Dear Marta,

The ratio of electronic heat conduction to electrical conduction in a non-parabolic band follows from one average over energy. The six problems below derive it for a Kane band and apply it to electrons in the conduction band of Bi₂Te₃.

Conventions: e > 0 is the elementary charge, k_B the Boltzmann constant, k the wave number, and E the electron energy measured from the bottom of the band. The Lorenz number is L = κ/(σT), where κ is the electronic thermal conductivity at zero electric current. The premises are an isotropic band, the linearised Boltzmann equation with a relaxation time τ(E), and transport by the electrons of this one band.

PROBLEM 1. Show that L measures the spread in energy of the electrons that carry the current.

Solution. Let ζ be the electrochemical potential, μ the chemical potential measured from the band bottom, f the Fermi function, and let a prime on ζ or T mean d/dz. The departure from equilibrium is

δf = −τ v_z (−∂f/∂E) [ζ′ + (E − μ)T′/T].

Isotropy gives v_z² the average v²/3. With the density of states D(E), define

S(E) = D v² τ/3,
K_n = ∫ S(E) (−∂f/∂E) (E − μ)ⁿ dE.

The particle flux J and the heat flux Q are then

J = −K₀ζ′ − K₁T′/T,
Q = −K₁ζ′ − K₂T′/T.

At uniform temperature the electric current is −eJ = eK₀ζ′, driven by the effective field ζ′/e, so σ = e²K₀. At zero current, ζ′ = −(K₁/K₀)T′/T. Putting this into Q gives

κ = (K₂ − K₁²/K₀)/T.

Divide by σT. The bracket that appears, K₂/K₀ − (K₁/K₀)², is a variance, so the shift of energy by μ drops out. With x = E/(k_B T),

L = (k_B/e)² (⟨x²⟩ − ⟨x⟩²),

where the average has the weight S·(−∂f/∂x). A constant factor in S cancels.

PROBLEM 2. Find S(E) for the Kane dispersion E(1 + E/Eg) = ħ²k²/(2m), with τ inversely proportional to the density of states.

Solution. Differentiate the dispersion with respect to k:

(1 + 2E/Eg) dE/dk = ħ²k/m.

The velocity is v = (1/ħ) dE/dk. Squaring it and eliminating k² gives

v² = (2/m) E(1 + E/Eg)/(1 + 2E/Eg)².

Write τ = C/D with C independent of energy. The density of states cancels in S, which leaves S = Cv²/3. With b = k_B T/Eg, S is therefore proportional to

s(x) = (x + bx²)/(1 + 2bx)².

Neither m nor C enters L. The band shape acts through the single number b.

PROBLEM 3. Evaluate L in the non-degenerate limit, to first order in b.

Solution. With η = μ/(k_B T),

−∂f/∂x = e^(η−x)/(1 + e^(η−x))².

For η → −∞ this divided by e^η tends to e^(−x). The factor e^η cancels in the averages, so the weight becomes s(x)e^(−x).

Next expand s in b. At b = 0 we have s = x and ∂s/∂b = −3x². The second derivative is

∂²s/∂b² = x³ [4/(1 + 2bx)³ + 12/(1 + 2bx)⁴],

which lies between 0 and 16x³. Hence s = x − 3bx² plus a remainder between 0 and 8b²x³. Integrated with e^(−x), that remainder changes each moment at order b² and not before.

Using ∫₀^∞ xⁿe^(−x) dx = n!, the moments M_n = ∫₀^∞ xⁿ s e^(−x) dx are, to first order,

M₀ = 1 − 6b,
M₁ = 2(1 − 9b),
M₂ = 6(1 − 12b).

Dividing by M₀ and keeping first order,

⟨x⟩ = 2(1 − 3b),
⟨x²⟩ = 6(1 − 6b).

Since ⟨x⟩² = 4(1 − 6b) to this order, the variance is 2(1 − 6b), and

L = 2(1 − 6b)(k_B/e)².

The parabolic band, b = 0, gives 2(k_B/e)². The first correction lowers it: non-parabolicity holds back the velocity of the faster carriers, and the high-energy side of the weight shrinks.

PROBLEM 4. Show that the first-order formula cannot be carried to b = 1/6, and find the non-degenerate L for any b > 0.

Solution. At b = 1/6 the first-order formula gives L = 0. The weight s(x)e^(−x) is positive for every x > 0 and spread over a range of x, so its variance is positive. The formula has therefore failed before that point, and the integrals must be done without expansion.

The rational function splits as

4b s(x) = 1 − 1/(1 + 2bx)² = 1 − c²/(x + c)², with c = 1/(2b).

Define

G = ∫₀^∞ e^(−x)/(x + c) dx = −e^c Ei(−c),

where Ei(−c) = −∫_c^∞ (e^(−t)/t) dt. Integration by parts gives

∫₀^∞ e^(−x)/(x + c)² dx = 1/c − G.

For the higher moments, write x = (x + c) − c and x² = (x + c)² − 2c(x + c) + c². The moments N_n = ∫₀^∞ xⁿ 4b s e^(−x) dx become

N₀ = 1 − c + c²G,
N₁ = 1 + c² − c²(1 + c)G,
N₂ = 2 − c²(1 + c) + c³(2 + c)G.

The factor 4b cancels in the averages, so

L = (k_B/e)² [N₂/N₀ − (N₁/N₀)²].

The opposite end is a useful check. For b → ∞ the function 4b s tends to 1 at every x > 0 while staying between 0 and 1. The weight tends to e^(−x), whose mean and variance are both 1, so L tends to (k_B/e)², half the parabolic value.

PROBLEM 5. Apply both formulas to the conduction band of Bi₂Te₃ at 30 K, 100 K and 300 K.

Solution. The compiled band gap is 0.17 eV (Park 2016), listed without a temperature. The model sets the Kane parameter Eg equal to this gap at all three temperatures. It also assumes an isotropic Kane band, τ inverse to the density of states, and a chemical potential far enough below the band for the non-degenerate limit. The results belong to this model.

The columns give T in K, then b, then L in units of (k_B/e)² from the first-order formula and from the full integrals.

T | b | first order | full
30 | 0.0152 | 1.82 | 1.85
100 | 0.0507 | 1.39 | 1.64
300 | 0.152 | 0.175 | 1.39

The full value falls as T rises, because b grows with T at fixed gap. The first-order formula lies below it in every row. The shortfall is 1.8 percent of the full value at 30 K and 87 percent at 300 K.

The reason is the position of the false zero. Setting b = 1/6 gives the temperature Eg/(6k_B) = 329 K, not far above the last row. For this gap at 300 K, use the full integrals. In ordinary units they give

L = 1.03 × 10⁻⁸ V²/K²,

against 1.49 × 10⁻⁸ V²/K² for a parabolic band.

The first-order formula is compared here with the full integrals as the temperature varies, in the non-degenerate limit and with the gap held at 0.17 eV. Both lie close to the parabolic value at the cold end. The first-order line then falls straight through zero at 329 K, while the full curve flattens and stays above 1.

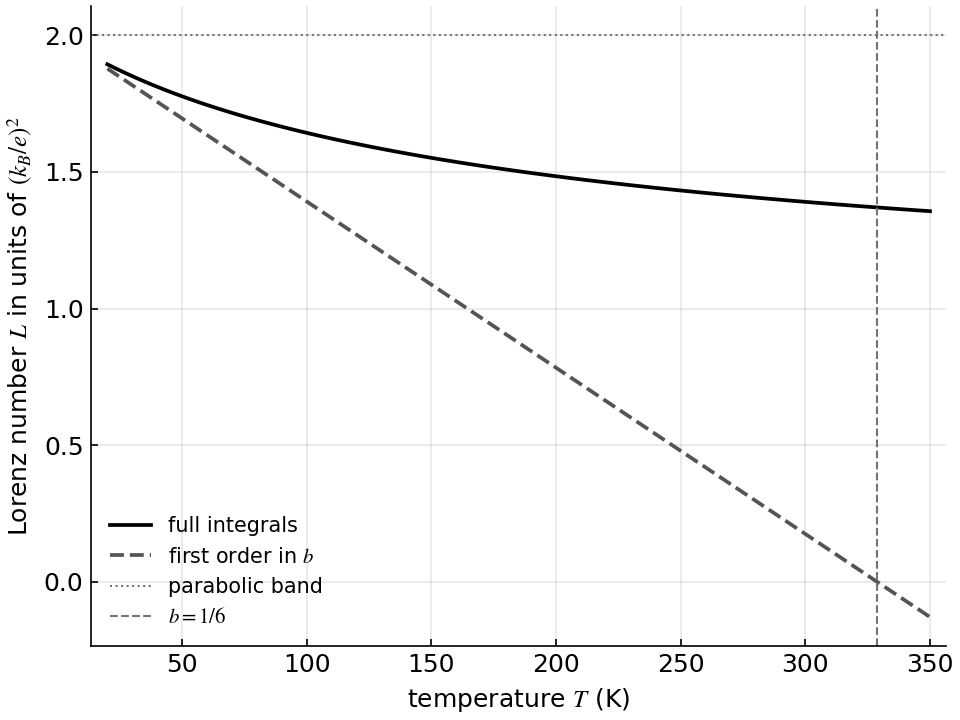

PROBLEM 6. You want to subtract the electronic part from a measured thermal conductivity at 300 K. How large is it in this model, and what error does the parabolic Lorenz number make?

Solution. Take an assumed electron conductivity σ = 10⁴ S/m. From the definition of L,

κ = LσT = 0.0310 W/(m K).

The parabolic Lorenz number would give 0.0446 W/(m K), which is too large by 44 percent. That percentage does not depend on the assumed σ, because σ cancels in the ratio.

For scale, the compiled lattice thermal conductivity at 300 K is 1.6 W/(m K) (Toher 2017). The model's electronic part is 1.9 percent of it, and this share grows in proportion to σ as long as the non-degenerate premise holds. To use your own reading, replace σ and keep L; to use another gap or temperature, recompute b, then c = 1/(2b), then the three moments of Problem 4.

Yours,
Jonas